# Grazing-incidence information depth and its wavelength-independent floor

## 1. Premises and conventions

- Vacuum fills $z<0$ and a homogeneous, non-magnetic solid fills $z>0$. The interface is flat and sharp. The response is linear, local and isotropic, with relative permittivity $\varepsilon$.
- A monochromatic plane wave arrives with vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda=\omega/c$. The grazing angle $\theta$ is measured from the surface. The normal wavenumber in vacuum is $q=k\sin\theta$.
- Units are SI. The time factor is $\exp(-i\omega t)$, so absorption means $\operatorname{Im}\varepsilon>0$.
- The wave is s-polarised: $E_y=U(z)\exp(ikx\cos\theta-i\omega t)$.
- The **penetration depth** $\Lambda$ is the depth over which the intensity $|U|^2$ falls to $1/\mathrm e$. The amplitude needs $2\Lambda$ for the same drop.
- The electron has charge $-e$ and mass $m$. Its classical radius is $r_e=e^2/(4\pi\varepsilon_0mc^2)$ = 2.82 × 10⁻¹⁵ m.

Maxwell's equations reduce to one equation in the solid:

$$U''+K^2U=0,\qquad K^2=k^2(\varepsilon-\cos^2\theta)=q^2+k^2(\varepsilon-1). \tag{1}$$

No wave arrives from inside the solid. Three waves remain, the incident, the reflected and the transmitted one:

$$U=\exp(iqz)+r\exp(-iqz)\quad(z<0),\qquad U=t\exp(iKz)\quad(z>0).$$

The root is chosen with $\operatorname{Im}K>0$, or with $K>0$ if it is real. Continuity of $U$ and $U'$ gives $1+r=t$ and $q(1-r)=Kt$. Since $|U|^2=|t|^2\exp(-2z\operatorname{Im}K)$ in the solid,

$$r=\frac{q-K}{q+K},\qquad t=\frac{2q}{q+K},\qquad \Lambda=\frac{1}{2\operatorname{Im}K}. \tag{2}$$

## 2. Smallest model: one electron mode

Take electrons of number density $n_e$ on a fixed neutralising background. At each point they share one displacement $\xi$ along the field. There is no restoring force, and the friction rate is $\gamma\ge0$:

$$m(\ddot\xi+\gamma\dot\xi)=-eE_y\quad\Rightarrow\quad \xi=\frac{eE_y}{m(\omega^2+i\gamma\omega)}.$$

The polarisation is $P=-n_ee\xi=\varepsilon_0(\varepsilon-1)E_y$. Hence

$$\varepsilon=1-\frac{\kappa^2}{k^2(1+ib)},\qquad \kappa^2=\frac{n_ee^2}{\varepsilon_0mc^2}=4\pi r_en_e,\qquad b=\frac{\gamma}{\omega}. \tag{3}$$

Here $c\kappa=\omega_p$ is the plasma frequency. Assume $\omega>\omega_p$. Insert (3) into (1):

$$K^2=q^2-\frac{\kappa^2}{1+ib}. \tag{4}$$

The factor $1/\omega^2$ of the inertial response has cancelled the factor $k^2$ of the wave equation. This cancellation is the source of the wavelength independence.

### Without friction

For $b=0$, $K^2=q^2-\kappa^2$. The critical angle, at which $K$ vanishes, obeys $\sin\theta_c=\kappa/k$. Below it $K=i\sqrt{\kappa^2-q^2}$, and (2) gives $|r|=1$ and

$$\Lambda=\frac{\Lambda_0}{\sqrt{1-q^2/\kappa^2}},\qquad \boxed{\Lambda_0=\frac{1}{2\kappa}=\frac{c}{2\omega_p}=\frac{1}{4\sqrt{\pi r_en_e}}} \tag{5}$$

- Curves of $\Lambda$ against $q$ coincide for all wavelengths.
- As $\theta\to0$, the depth falls to $\Lambda_0$, a length built from $r_e$ and $n_e$ with no $\lambda$ in it.
- As $\theta\to\theta_c$, the depth diverges. Above $\theta_c$ the transmitted wave propagates undamped.

### With friction

A complex square root is needed. Let $(X+iY)^2=a+id$ with $d>0$, $Y>0$, and put $W=\sqrt{a^2+d^2}$. The real part gives $X^2-Y^2=a$ and the modulus gives $X^2+Y^2=W$. Subtract, then differentiate at fixed $d$:

$$Y^2=\frac{W-a}{2},\qquad \frac{\partial\ln Y}{\partial a}=-\frac{1}{2W}<0. \tag{6}$$

Define the critical angle by $\operatorname{Re}K^2=0$, and introduce

$$\rho=\sqrt{1+b^2},\qquad \sin\theta_c=\frac{\kappa}{\rho k},\qquad s=\frac{\sin\theta}{\sin\theta_c}.$$

Equation (4) becomes $K^2=(\kappa/\rho)^2(s^2-1+ib)$. With (2) and (6), the model is solved at every angle:

$$\Lambda=\rho\Lambda_0\,G(s,b),\qquad G(s,b)=\left[\frac{2}{\sqrt{(s^2-1)^2+b^2}-(s^2-1)}\right]^{1/2}. \tag{7}$$

By the inequality in (6), $\Lambda$ rises monotonically with $\theta$. Its lowest value is therefore the limit $s\to0$:

$$\Lambda_{\min}=\Lambda_0\,\rho\sqrt{\frac{2}{1+\rho}}=\Lambda_0\left[1+\frac{3b^2}{8}+O(b^4)\right]. \tag{8}$$

Since $\rho\ge1$ implies $2\rho^2\ge1+\rho$, the model has $\Lambda\ge\Lambda_0$ at every angle, wavelength and friction rate. The wavelength enters the floor through $b$, at second order.

At the critical angle friction removes the divergence: $\Lambda(\theta_c)=\rho\Lambda_0\sqrt{2/b}$.

## 3. General statement

Drop the electron model and keep the premises of Section 1. Define $\delta$ and $\beta$ by

$$\varepsilon=1-2\delta+2i\beta,\qquad 0<2\delta<1,\quad \beta\ge0.$$

To first order in $\delta$ and $\beta$, the refractive index is then $1-\delta+i\beta$. Put $\sin^2\theta_c=2\delta$ and $u=\sin^2\theta-\sin^2\theta_c$. Equation (1) reads $K^2=k^2(u+2i\beta)$. Write $\operatorname{Im}K=kB$ and apply (6) with $a=u$, $d=2\beta$:

$$\Lambda=\frac{\lambda}{4\pi B},\qquad B^2=\frac{\sqrt{u^2+4\beta^2}-u}{2}. \tag{9}$$

For $\theta,\theta_c\ll1$, in radians, replace $u$ by $\theta^2-\theta_c^2$:

$$\boxed{\Lambda=\frac{\lambda}{4\pi B},\qquad B^2=\frac{\sqrt{(\theta^2-\theta_c^2)^2+4\beta^2}-(\theta^2-\theta_c^2)}{2}} \tag{10}$$

The error of this step follows from the series of the sine, $u=(\theta^2-\theta_c^2)[1-(\theta^2+\theta_c^2)/3+\dots]$. By (6), a change $\Delta u$ alters $\ln\Lambda$ by $\Delta u/(2W)$, with $W\ge|u|$. To leading order the relative error of (10) is thus at most $(\theta^2+\theta_c^2)/6$.

### Three regimes of (9)

| Condition | $B$ | $\Lambda$ |
|---|---|---|
| $\theta\ll\theta_c$ and $\beta\ll\delta$ | $\sqrt{2\delta}$ | $\lambda/(4\pi\sqrt{2\delta})$ |
| $\theta=\theta_c$ | $\sqrt\beta$ | $\lambda/(4\pi\sqrt\beta)$ |
| $u\gg\beta$ | $\beta/\sqrt u$ | $\lambda\sqrt u/(4\pi\beta)$ |

For $\theta\gg\theta_c$ the last entry becomes $\sin\theta/\mu$, with $\mu=4\pi\beta/\lambda$. This is the attenuation of a straight ray along its slanted path. The first entry contains no $\beta$: there the decay is that of an evanescent wave.

### The floor

Define an effective electron density and its length by

$$2\delta=\frac{r_e\lambda^2n_{\rm eff}}{\pi},\qquad \Lambda_{\rm eff}=\frac{\lambda}{4\pi\sqrt{2\delta}}=\frac{1}{4\sqrt{\pi r_en_{\rm eff}}}. \tag{11}$$

Set $b=\beta/\delta$ and again $s=\sin\theta/\sin\theta_c$. Then $u=2\delta(s^2-1)$ and $2\beta=2\delta b$, so (9) becomes

$$\Lambda=\Lambda_{\rm eff}\,G(s,b)=\Lambda_{\rm eff}\left[1+\frac{s^2}{2}-\frac{b^2}{8}+\dots\right]. \tag{12}$$

The omitted terms are of fourth order in $s$ and $b$ together. The depth tends to the wavelength-independent value $\Lambda_0$ under three conditions:

1. Angle well below critical, $s\ll1$.
2. Weak absorption, $\beta\ll\delta$.
3. Free-electron response, $n_{\rm eff}\to n_e$.

### Model against general statement

- Equation (3) gives $2\delta=\kappa^2/(\rho k)^2$ and $\beta/\delta=\gamma/\omega$. The two definitions of $b$ agree, and so do those of $\theta_c$.
- The model has $n_{\rm eff}=n_e/\rho^2$, hence $\Lambda_{\rm eff}=\rho\Lambda_0$. Equations (7) and (12) are then the same formula.
- Conversely, any pair $(\delta,\beta)$ with $2\delta\rho^2<1$ at one wavelength is matched by the model with $\gamma=\omega\beta/\delta$ and $n_e=\rho^2n_{\rm eff}$. The inequality is the premise $\omega>\omega_p$, since $\omega_p^2/\omega^2=2\delta\rho^2$. For such a pair, one mode reproduces the whole angular dependence of the general result.
- At fixed $\delta$, absorption lowers the floor below $\Lambda_{\rm eff}$ by the fraction $b^2/8$. In the model, friction also reduces $\delta$, which raises $\Lambda_{\rm eff}$ by the fraction $b^2/2$. The net change is the $+3b^2/8$ of (8).

## 4. Numbers: a model silicon wafer at Cu Kα

The wavelength is set to 0.154 nm to stand for Cu Kα. The model solid has 14 electrons per atom, an assumed atom density of 5 × 10²² cm$^{-3}$ and an assumed friction energy $\hbar\gamma$ = 200 eV. All results below belong to this model.

| Quantity | Value |
|---|---|
| $n_e$ | 7.00 × 10²³ cm$^{-3}$ |
| $\hbar\omega$ | 8051 eV |
| $\hbar\omega_p$ | 31.1 eV |
| $b$ | 0.0248 |
| $\delta$ | 7.44 × 10⁻⁶ |
| $\beta$ | 1.85 × 10⁻⁷ |
| $\theta_c$ | 0.221° |
| $\Lambda_0$, from (5) | 3.1758 nm |
| $\Lambda_{\min}$, from (8) | 3.1765 nm |

### Angle scan

The model column uses the complex root of (4) in (2). The next column uses the small-angle formula (10). The last gives the intensity at the surface relative to the incident one.

| $s$ | $\theta$ (degrees) | $\Lambda$, model (nm) | $\Lambda$, from (10) (nm) | $\lvert t\rvert^2$ |
|---|---|---|---|---|
| 0.1 | 0.0221 | 3.1925 | 3.1925 | 0.0399 |
| 0.5 | 0.111 | 3.6677 | 3.6677 | 0.985 |
| 0.9 | 0.199 | 7.2725 | 7.2725 | 3.08 |
| 1 | 0.221 | 28.504 | 28.504 | 3.21 |
| 2 | 0.442 | 442.99 | 443.00 | 1.15 |
| 5 | 1.11 | 1253.0 | 1253.0 | 1.02 |

The depth grows by a factor of 392 from the first row to the last. In the last row the two depths differ by the fraction 6.4 × 10⁻⁵, and the estimate $(\theta^2+\theta_c^2)/6$ gives 6.4 × 10⁻⁵.

### Wavelength scan

Keep $n_e$ and $\gamma$ fixed.

| $\lambda$ (nm) | $b$ | $\theta_c$ (degrees) | $\Lambda(\theta_c)$ (nm) | $\Lambda_{\min}$ (nm) |
|---|---|---|---|---|
| 0.05 | 0.00807 | 0.0718 | 50.0 | 3.1759 |
| 0.154 | 0.0248 | 0.221 | 28.5 | 3.1765 |
| 0.3 | 0.0484 | 0.430 | 20.4 | 3.1786 |

Across this range the critical angle grows by a factor of 5.99, while the floor moves by 0.085 %.

The depth rises steeply at a different critical angle for each wavelength, but at small angles all three curves settle onto practically the same floor, $\Lambda_0$ = 3.18 nm. The figure shows $\Lambda$ from (7) against $\theta$ for $\lambda$ = 0.05, 0.154 and 0.3 nm, with $n_e$ = 7.00 × 10²³ cm$^{-3}$ and $\hbar\gamma$ = 200 eV held fixed.

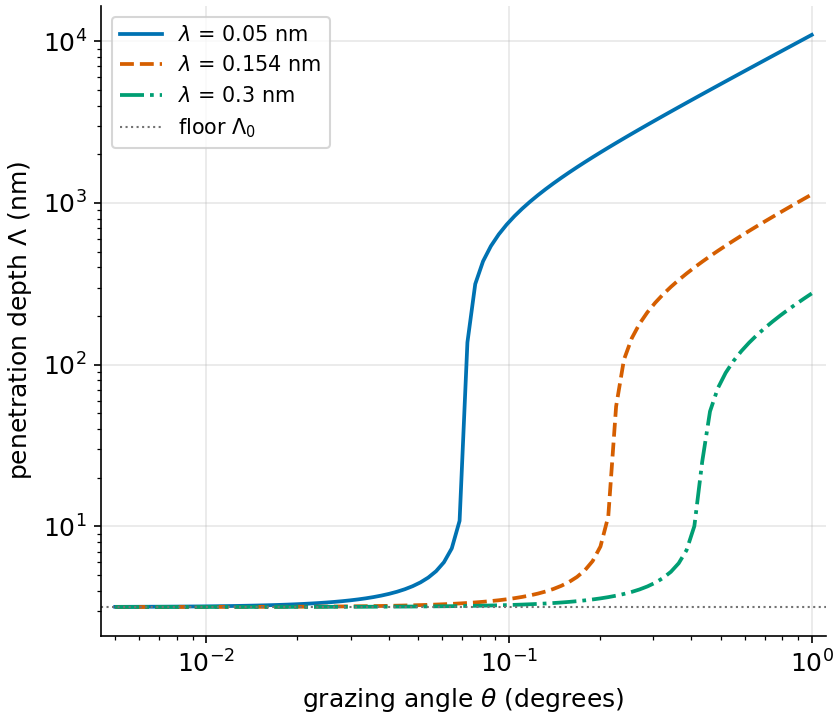

### Energy balance

Equation (1) implies $\frac{d}{dz}\operatorname{Im}(U^*U')=-2\beta k^2|U|^2$. At the surface $\operatorname{Im}(U^*U')=q(1-|r|^2)$, and at infinite depth it vanishes for $\beta>0$. Integration over the solid gives

$$1-|r|^2=\frac{2\beta k^2}{q}\,|t|^2\Lambda. \tag{13}$$

The flux missing from the reflected beam equals the flux absorbed in a layer of thickness $\Lambda$ at the surface intensity. At $s$ = 0.5, the left side is 0.02826. The right side, with $\Lambda$ from (10), is 0.02826.

## 5. From penetration depth to information depth

Add fluorescent atoms, uniformly distributed and too dilute to change $\varepsilon$. They emit incoherently at a rate proportional to $|U|^2$. Their radiation leaves along straight rays at an angle $\varphi$ to the surface, with intensity attenuation length $L_f$.

The signal per unit surface area from a slice $dz$ is proportional to $|t|^2\exp(-z/\Lambda)\exp[-z/(L_f\sin\varphi)]\,dz$. Its decay length is the **information depth**:

$$\frac{1}{\Lambda_{\rm inf}}=\frac{1}{\Lambda}+\frac{1}{L_f\sin\varphi}. \tag{14}$$

A surface layer of thickness $D$ supplies the fraction $1-\exp(-D/\Lambda_{\rm inf})$ of the signal. For $D=3\Lambda_{\rm inf}$ this is 95.0 %.

Take normal exit and an assumed $L_f$ = 10000 nm. At $s$ = 0.5, $\Lambda_{\rm inf}$ = 3.666 nm, against $\Lambda$ = 3.668 nm. At $s$ = 5, $\Lambda_{\rm inf}$ = 1113 nm, against $\Lambda$ = 1253 nm.

For $\Lambda\ll L_f\sin\varphi$ the information depth reduces to $\Lambda$ and shares its floor. In that limit, without friction and for $s<1$, one has $|q+K|^2=\kappa^2$ and so $|t|^2=4s^2$. The total signal is proportional to

$$|t|^2\Lambda=\frac{4s^2\Lambda_0}{\sqrt{1-s^2}}.$$

The signal vanishes as $s^2$ when the floor is approached. At $s=1/2$ the surface intensity equals the incident intensity, and the depth is $2\Lambda_0/\sqrt3$.

## 6. A second mode: a bound resonance

Bind a fraction $g$ of the electrons with a restoring force $-m\omega_0^2\xi$, leave the rest free, and set $\gamma=0$. For $\omega\ne\omega_0$ the two polarisations add to

$$\varepsilon=1-\omega_p^2\left[\frac{1-g}{\omega^2}+\frac{g}{\omega^2-\omega_0^2}\right].$$

Comparison with (11) gives

$$\frac{n_{\rm eff}}{n_e}=\frac{\omega^2-(1-g)\omega_0^2}{\omega^2-\omega_0^2},\qquad \Lambda_{\min}=\Lambda_0\sqrt{\frac{n_e}{n_{\rm eff}}}\quad(n_{\rm eff}>0). \tag{15}$$

- For $\omega\gg\omega_0$, $\Lambda_{\min}\approx\Lambda_0[1-g\omega_0^2/(2\omega^2)]$. All electrons count as free.
- For $\omega\ll\omega_0$, $\Lambda_{\min}\to\Lambda_0/\sqrt{1-g}$. The floor is again independent of wavelength, but the bound electrons drop out of the count.
- For $\sqrt{1-g}\,\omega_0<\omega<\omega_0$, $n_{\rm eff}<0$ and $\varepsilon>1$. Then $K$ is real at every angle, and there is no evanescent wave.

Assume 2 bound electrons per atom, so $g$ = 0.143, and an assumed resonance at $\hbar\omega_0$ = 2000 eV.

| $\lambda$ (nm) | $\omega/\omega_0$ | $n_{\rm eff}/n_e$ | $\Lambda_{\min}$ (nm) |
|---|---|---|---|
| 0.05 | 12.4 | 1.001 | 3.174 |
| 0.154 | 4.03 | 1.009 | 3.161 |
| 0.3 | 2.07 | 1.044 | 3.109 |
| 0.6 | 1.03 | 3.116 | 1.799 |

Just above the resonance, in the last row, the floor lies 43 % below $\Lambda_0$. At the Cu Kα setting it lies 0.47 % below the wavelength-independent value $\Lambda_0=1/(4\sqrt{\pi r_en_e})$ = 3.18 nm.